# Appendix: Operation counts of MP2, CCSD and (T)

## Conventions and dimensions

Take a closed-shell reference with real canonical orbitals in $n=n_c+o+v$ basis functions: $n_c$ frozen core, $o$ active occupied ($i,j,k,l$) and $v$ virtual ($a,b,c,d$) orbitals. Integrals are in chemists' notation, arrays are dense, and point-group symmetry is unused. The cost unit is one multiply-add, or two floating-point operations. Only the contractions listed below are counted.

Costs are pure numbers, and polynomial degree plays the role of dimension. Under $(n_c,o,v)\to s\,(n_c,o,v)$, a contraction with $m$ distinct indices grows as $s^m$. At leading degree, a ratio of costs is therefore a power of the size $o$ times a function of $x=o/v$ and $n_c/v$.

## The counts

**MP2.** The second-order energy needs

$$(ia|jb)=\sum_{\mu\nu\lambda\sigma}C_{\mu i}C_{\nu a}C_{\lambda j}C_{\sigma b}\,(\mu\nu|\lambda\sigma).$$

Direct summation takes $n^4$ terms per integral, or $n^8$ for a full transformation. Transforming one index at a time, in the order $i,j,a,b$ and without permutational symmetry, costs

$$M=on^4+o^2n^3+o^2vn^2+o^2v^2n,$$

which has degree five.

**Particle ladder.** With singles and doubles amplitudes $t$, define $\tau_{ij}^{cd}=t_{ij}^{cd}+t_i^ct_j^d=\tau_{ji}^{dc}$. Each CCSD iteration evaluates $R_{ij}^{ab}=\sum_{cd}(ac|bd)\,\tau_{ij}^{cd}$, which costs $o^2v^4$ as written. Introduce

$$V^\pm=(ac|bd)\pm(ad|bc),\qquad \tau^\pm=\tfrac12\left(\tau_{ij}^{cd}\pm\tau_{ij}^{dc}\right).$$

The cross terms cancel in $V^+\tau^++V^-\tau^-$, so

$$R=R^++R^-,\qquad R^\pm=\sum_{c\ge d}\frac{V^\pm\tau^\pm}{1+\delta_{cd}}.$$

Under either $i\leftrightarrow j$ or $a\leftrightarrow b$, $R^+$ is even and $R^-$ is odd. Hence $R^+$ needs $i\ge j$, $a\ge b$, $c\ge d$, and $R^-$ needs the strict inequalities:

$$L(o,v)=\sum_\pm\frac{o(o\pm1)}{2}\left[\frac{v(v\pm1)}{2}\right]^2=\frac{o^2v^4}{4}\left(1+\frac{2}{ov}+\frac1{v^2}\right).$$

The degree is six, and the last bracket contains the small-size corrections.

**Model iteration.** A ring contraction multiplies two $ov\times ov$ matrices and costs $o^3v^3$. The hole ladder $\sum_{kl}(ki|lj)\,\tau_{kl}^{ab}$ costs $L(v,o)$ by the argument above. Define a model iteration with one particle ladder, $r\ge1$ rings and $h\ge1$ contractions of hole-ladder cost:

$$K=L(o,v)+r\,o^3v^3+h\,L(v,o).$$

The numerical examples assume $r$ = 4, $h$ = 2 and $N$ = 20 iterations.

**Triples.** The connected triples intermediate of (T) is the sum of

$$X_{ijk}^{abc}=\sum_d(ia|bd)\,t_{kj}^{cd}-\sum_l(kc|jl)\,t_{il}^{ab}$$

over the six permutations of the pairs $(ia),(jb),(kc)$. A block of $X$ with fixed $i,j,k$ costs $v^3(v+o)$. Each triple $i\ge j\ge k$ needs one block per distinct ordering, giving $6\binom o3+3o(o-1)+o=o^3$ blocks. With none skipped,

$$T=o^3v^3(v+o)=o^3v^4(1+x),$$

which has degree seven.

## Limits and crossovers

**Large basis.** For $v\to\infty$ at fixed $o$ and $n_c$, the counts $M$, $L$ and $T$ all grow as $v^4$. Substituting $n=n_c+o+v$ and expanding gives

$$M=ov^4\left[1+\frac{7o+4n_c}{v}+O(v^{-2})\right],\qquad \frac TM=o^2\left[1-\frac{6o+4n_c}{v}+O(v^{-2})\right].$$

The triples exceed the ladder total $NL$ when $N$ is below

$$N_L=\frac TL=\frac{4o(1+x)}{1+2/(ov)+1/v^2}=4o\left[1+\frac{o-2/o}{v}+O(v^{-2})\right].$$

In the large-basis limit the criterion is thus $4o>N$.

**Large system.** For $o,v\to\infty$ at fixed $x$, the leading degree of $K$ is $\tfrac14o^2v^4(1+4rx+hx^2)$. The rings overtake the particle ladder at $x=1/(4r)$, and the hole terms overtake the rings at $x=4r/h$. The triples exceed the model CCSD total $NK$ when $N$ is below

$$N_K=\frac TK\simeq4o\,f(x),\qquad f(x)=\frac{1+x}{1+4rx+hx^2}.$$

The two regimes of $x$ are

$$4of=4o\left[1-(4r-1)x+O(x^2)\right]\qquad(x\to0),$$

$$4of=\frac{4v}{h}\left[1-\frac{4r/h-1}{x}+O(x^{-2})\right]\qquad(x\to\infty).$$

In both, the smaller orbital space sets the break-even iteration count.

**Crossover in size.** At fixed $x$ and $N$, and at leading degree, the triples dominate for $o>o_*=N/[4f(x)]$. Since $f<1$ for $x>0$, the condition $4o>N$ is necessary but not sufficient for $T>NK$ at this degree.

**Crossover in basis.** At fixed $o$, put $p=4o/N$. The equality $pf(x)=1$ becomes $hx^2+(4r-p)x+1-p=0$. For $p>1$ it has one positive root,

$$x_*=\frac{p-4r+\sqrt{(4r-p)^2+4h(p-1)}}{2h},$$

and the triples dominate for $v>v_*=o/x_*$.

## Benzene in cc-pVTZ with frozen core

The spherical basis has 4s3p2d1f shells on carbon (30 functions) and 3s2p1d on hydrogen (14), so $n$ = 264. Freezing the six carbon 1s orbitals among the 21 occupied ones leaves $o$ = 15 and $v$ = 243, with $x$ = 0.0617. Times refer to a model machine with an assumed rate of 10¹¹ multiply-adds per second.

| Step | Multiply-adds | Model time (s) |
|---|---|---|
| MP2 transformation, $M$ | 8.43 × 10¹⁰ | 0.843 |
| One particle ladder, $L$ | 1.96 × 10¹¹ | 1.96 |
| Ladder total, $NL$ | 3.92 × 10¹² | 39.2 |
| Model CCSD, $NK$ | 7.83 × 10¹² | 78.3 |
| Triples, $T$ | 1.25 × 10¹³ | 125 |

The first quarter transformation makes up 86% of $M$. The ratio $T/M$ is 148, against its large-basis limit $o^2$ = 225.

The triples equal the ladder total at $N_L$ = 63.7, against the limiting $4o$ = 60. In the model the rings cost 0.987 times the particle ladder, so benzene lies close to their crossover and the break-even count is about halved, to $N_K$ = 31.9.

For the assumed $N$, the crossovers are $o_*$ = 9.40 at benzene's $x$ and $v_*$ = 100 at benzene's $o$. Benzene lies above both: its triples cost 3.18 times the ladder total and 1.60 times the model CCSD total.

The break-even count $N_K$ of the model iteration lies below the ladder-only count $N_L$ at every basis size, as the plot of both against $v$ at fixed $o$ = 15, $r$ = 4 and $h$ = 2 shows. As the basis grows, $N_L$ approaches $4o$ = 60 from above and $N_K$ approaches it more slowly from below, so at benzene's $v$ = 243 only $N_L$ is close to the limit. The triples dominate where a curve lies above the assumed $N$ = 20: over the whole plotted range for the ladder alone, but only beyond about $v_*$ = 100 for the model CCSD.

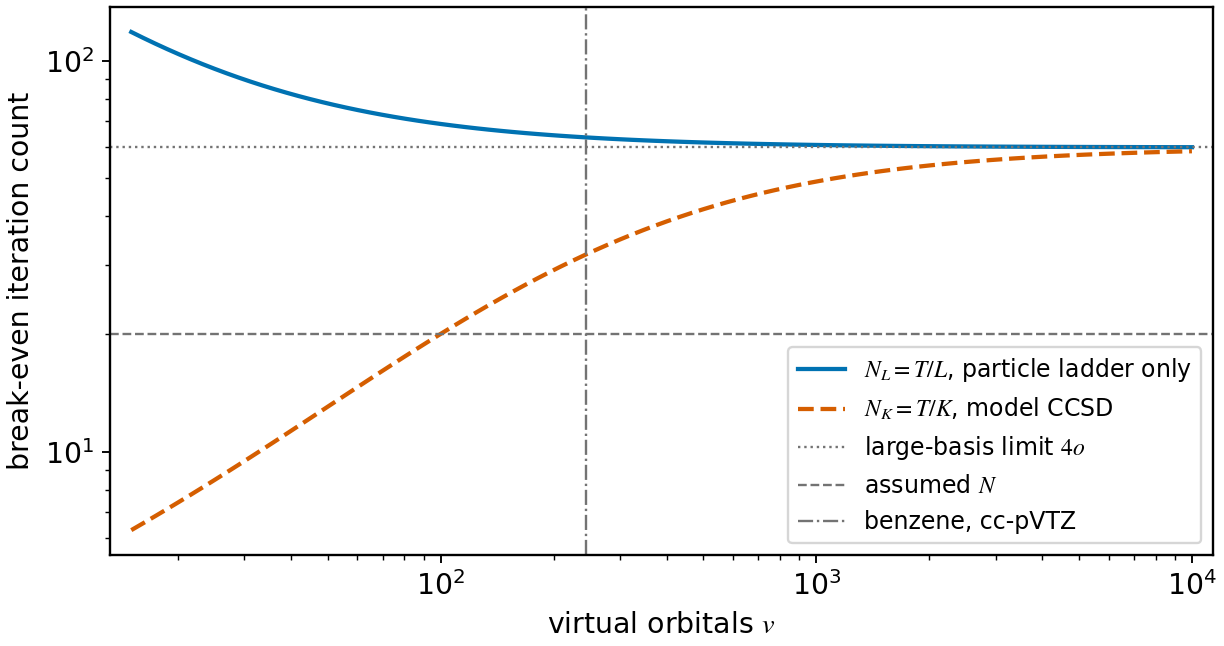

